Dear colleague,

In niobium-doped BaTiO$_3$ whose donors are compensated by fully charged titanium vacancies, the electron concentration falls as the oxygen pressure to the power $-1/4$. The valence of the missing cation cancels from this exponent, but it remains in the dependence on doping. Here is a problem that puts numbers to both statements.

\subsection*{Problem}

A BaTiO$_3$ sample has the fraction $x=1\,\%$ of its Ti sites occupied by Nb. It is held at $T=1500\,\mathrm{K}$ in oxygen of partial pressure $p$, and it exchanges TiO$_2$ with an oxide reservoir that fixes the activity of TiO$_2$. The data and premises are these.

\begin{itemize}
\item The lattice constants at $300\,\mathrm{K}$ are $a=3.994\,\text{\AA}$ and $c=4.034\,\text{\AA}$ (compiled values, Wikipedia). The tetragonal cell holds one formula unit. All concentrations are numbers of defects per volume of this reference cell.
\item Each Nb on a Ti site is an ionised donor of charge $+1$. Each Ti vacancy has charge $-4$. Charges are counted relative to the perfect lattice, in units of the elementary charge. Conduction electrons, these donors and these vacancies are the charged species of the model.
\item The equilibrium constant for vacancy formation, at the given temperature and TiO$_2$ activity, is assumed to be $K=4 \times 10^{-57}\,\mathrm{cm^{9}\,Pa^{-1}}$.
\item Vacancies are dilute, electrons are non-degenerate, and oxygen is an ideal gas.
\end{itemize}

Find (a) the donor and vacancy concentrations under vacancy compensation; (b) the electron concentration $n$ at $p=100\,\mathrm{Pa}$ and $p=10000\,\mathrm{Pa}$; (c) the correction when electrons are kept in the charge balance; (d) the pressure that gives $n=2 \times 10^{18}\,\mathrm{cm^{-3}}$; and (e) the effect of doubling the Nb content at fixed $p$.

\subsection*{Solution}

\textbf{The law.} Take a cation M of valence $z$, whose oxide is MO$_{z/2}$ and whose vacancy has charge $-z$. Moving one cation into the oxide reservoir consumes $z/4$ oxygen molecules and $z$ electrons:
\begin{equation}
\mathrm{M_M}+z\,e^-+\frac{z}{4}\,\mathrm{O_2}\;\rightleftharpoons\;\mathrm{V_M^{z-}}+\mathrm{MO}_{z/2}.
\end{equation}
The reservoir fixes the activity of the oxide, and for dilute vacancies the activity of the occupied cation sites is constant. Both constants are absorbed in $K$, so the law of mass action reads
\begin{equation}
K=\frac{[\mathrm{V_M}]}{n^{z}p^{z/4}}=\frac{[\mathrm{V_M}]}{\left(n\,p^{1/4}\right)^{z}} .
\end{equation}
With donor concentration $D$, charge neutrality is $n+z[\mathrm{V_M}]=D$. Vacancy compensation means $n\ll D$, hence $[\mathrm{V_M}]=D/z$. Inserting this and solving for $n$ gives
\begin{equation}
n=\left(\frac{D}{zK}\right)^{1/z}p^{-1/4}.
\end{equation}
The donors fix the vacancy concentration, and this fixes the product $n\,p^{1/4}$. The exponent is $-1/4$ for every $z$ because each electron consumed is accompanied by a quarter of an oxygen molecule.

\textbf{(a) Donors and vacancies.} One Ti site per cell gives
\begin{equation}
D=\frac{x}{a^2c}=1.55 \times 10^{20}\,\mathrm{cm^{-3}},\qquad
[\mathrm{V_{Ti}}]=\frac{D}{4}=3.88 \times 10^{19}\,\mathrm{cm^{-3}} .
\end{equation}
There is one vacancy for four Nb atoms, so the composition is BaTi$_{1-5x/4}$Nb$_x$O$_3$. Its ionic charges balance: $2+4(1-5x/4)+5x=6$.

\textbf{(b) Electrons.} For $z=4$ and the lower pressure,
\begin{equation}
n=\left(\frac{1.55 \times 10^{20}\,\mathrm{cm^{-3}}}{4\times 4 \times 10^{-57}\,\mathrm{cm^{9}\,Pa^{-1}}}\right)^{1/4}\left(100\,\mathrm{Pa}\right)^{-1/4}
=3.14 \times 10^{18}\,\mathrm{cm^{-3}} .
\end{equation}
The bracket has the unit $\mathrm{cm^{-12}\,Pa}$. Its fourth root times $\mathrm{Pa^{-1/4}}$ leaves $\mathrm{cm^{-3}}$. At $10000\,\mathrm{Pa}$ the same formula gives $n=9.93 \times 10^{17}\,\mathrm{cm^{-3}}$, lower by the factor $(p_2/p_1)^{1/4}=3.16$.

\textbf{(c) Electrons in the charge balance.} Keeping $n$ in the neutrality condition gives
\begin{equation}
n+4Kn^4p=D .
\end{equation}
The left side rises with $n$, so there is one positive solution. Let $n_0$ denote the value from the quarter law. Since $4Kn_0^4p=D$, the balance can be rewritten as
\begin{equation}
n=n_0\left(1-\frac{n}{D}\right)^{1/4}<n_0 .
\end{equation}
For the local pressure exponent $s=d\ln n/d\ln p$, differentiate the balance with respect to $\ln p$ and use $4Kn^4p=D-n$:
\begin{equation}
ns+(D-n)(4s+1)=0
\quad\Rightarrow\quad
s=-\frac{D-n}{4D-3n} .
\end{equation}
This tends to $-1/4$ as $n/D\to0$. The numerical solutions are

\begin{center}
\begin{tabular}{cccc}
$p$ (Pa) & $n_0$ (cm$^{-3}$) & $n$ (cm$^{-3}$) & $s$ \\ \hline
$100$ & $3.139 \times 10^{18}$ & $3.123 \times 10^{18}$ & $-0.2487$ \\
$10000$ & $9.927 \times 10^{17}$ & $9.911 \times 10^{17}$ & $-0.2496$
\end{tabular}
\end{center}

At the lower pressure the electrons balance $2.0\,\%$ of the donor charge, and the quarter law overestimates $n$ by $0.51\,\%$.

The electron concentration from the full balance levels off at $D$ at low pressure and merges with the quarter law at high pressure. Both are plotted against $p$ for $x=1\,\%$, $T=1500\,\mathrm{K}$ and the assumed $K=4 \times 10^{-57}\,\mathrm{cm^{9}\,Pa^{-1}}$. The quarter law reaches $n_0=D$ at $p=1/(4KD^3)=1.7 \times 10^{-5}\,\mathrm{Pa}$, and below this pressure it would give more electrons than there are donors.

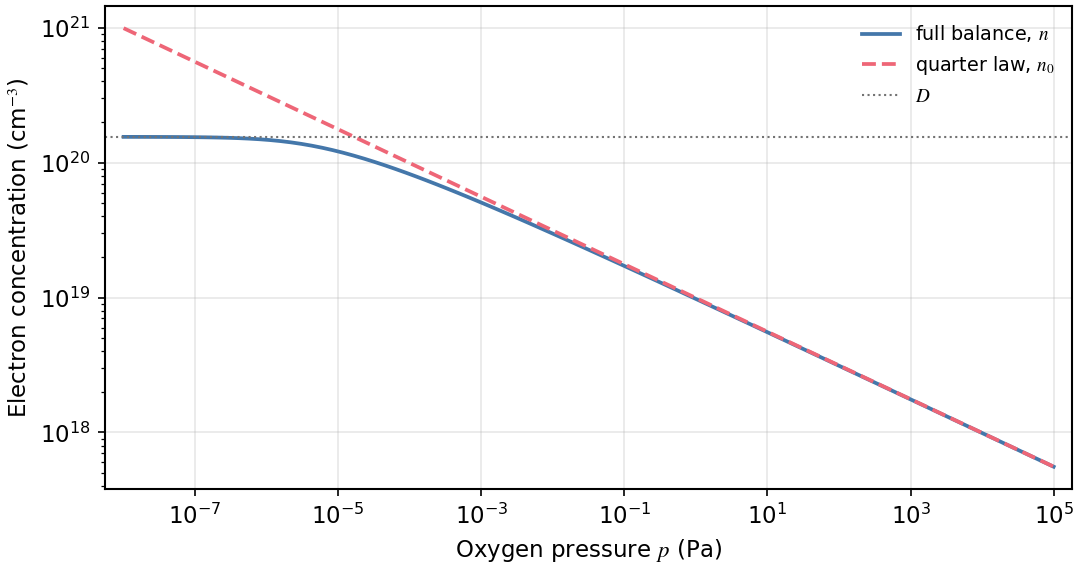

\textbf{(d) Pressure for a chosen electron concentration.} The full balance is linear in $p$, so this part needs no approximation for $n\ll D$:
\begin{equation}
p=\frac{D-n}{4Kn^4}=599\,\mathrm{Pa}
\quad\text{at}\quad n=2 \times 10^{18}\,\mathrm{cm^{-3}} .
\end{equation}
The numerator has the unit $\mathrm{cm^{-3}}$ and the denominator $\mathrm{cm^{-3}\,Pa^{-1}}$, which leaves Pa.

\textbf{(e) Doubling the niobium.} At fixed $p$, $T$ and TiO$_2$ activity, the quarter law gives $n\propto D^{1/z}$. For $z=4$, twice the Nb content therefore multiplies $n$ by $2^{1/4}=1.19$. For a trivalent cation with a triply charged vacancy the factor would be $2^{1/3}=1.26$, while the pressure exponent would still be $-1/4$.

For your measurements this separates two questions. Under the premises above, the slope of $\ln n$ against $\ln D$ gives $1/z$. The slope against $\ln p$ tests whether the vacancy charge matches the cation valence. To see this, let the valence be $v$ and the vacancy charge $-q$. Then $K=[\mathrm{V_M}]/(n^q p^{v/4})$ and $[\mathrm{V_M}]=D/q$, so that
\begin{equation}
n=\left(\frac{D}{qK}\right)^{1/q}p^{-v/(4q)} .
\end{equation}
A titanium vacancy of charge $-3$ would thus give the exponent $-1/3$; with charge $-4$ the exponent is $-1/4$.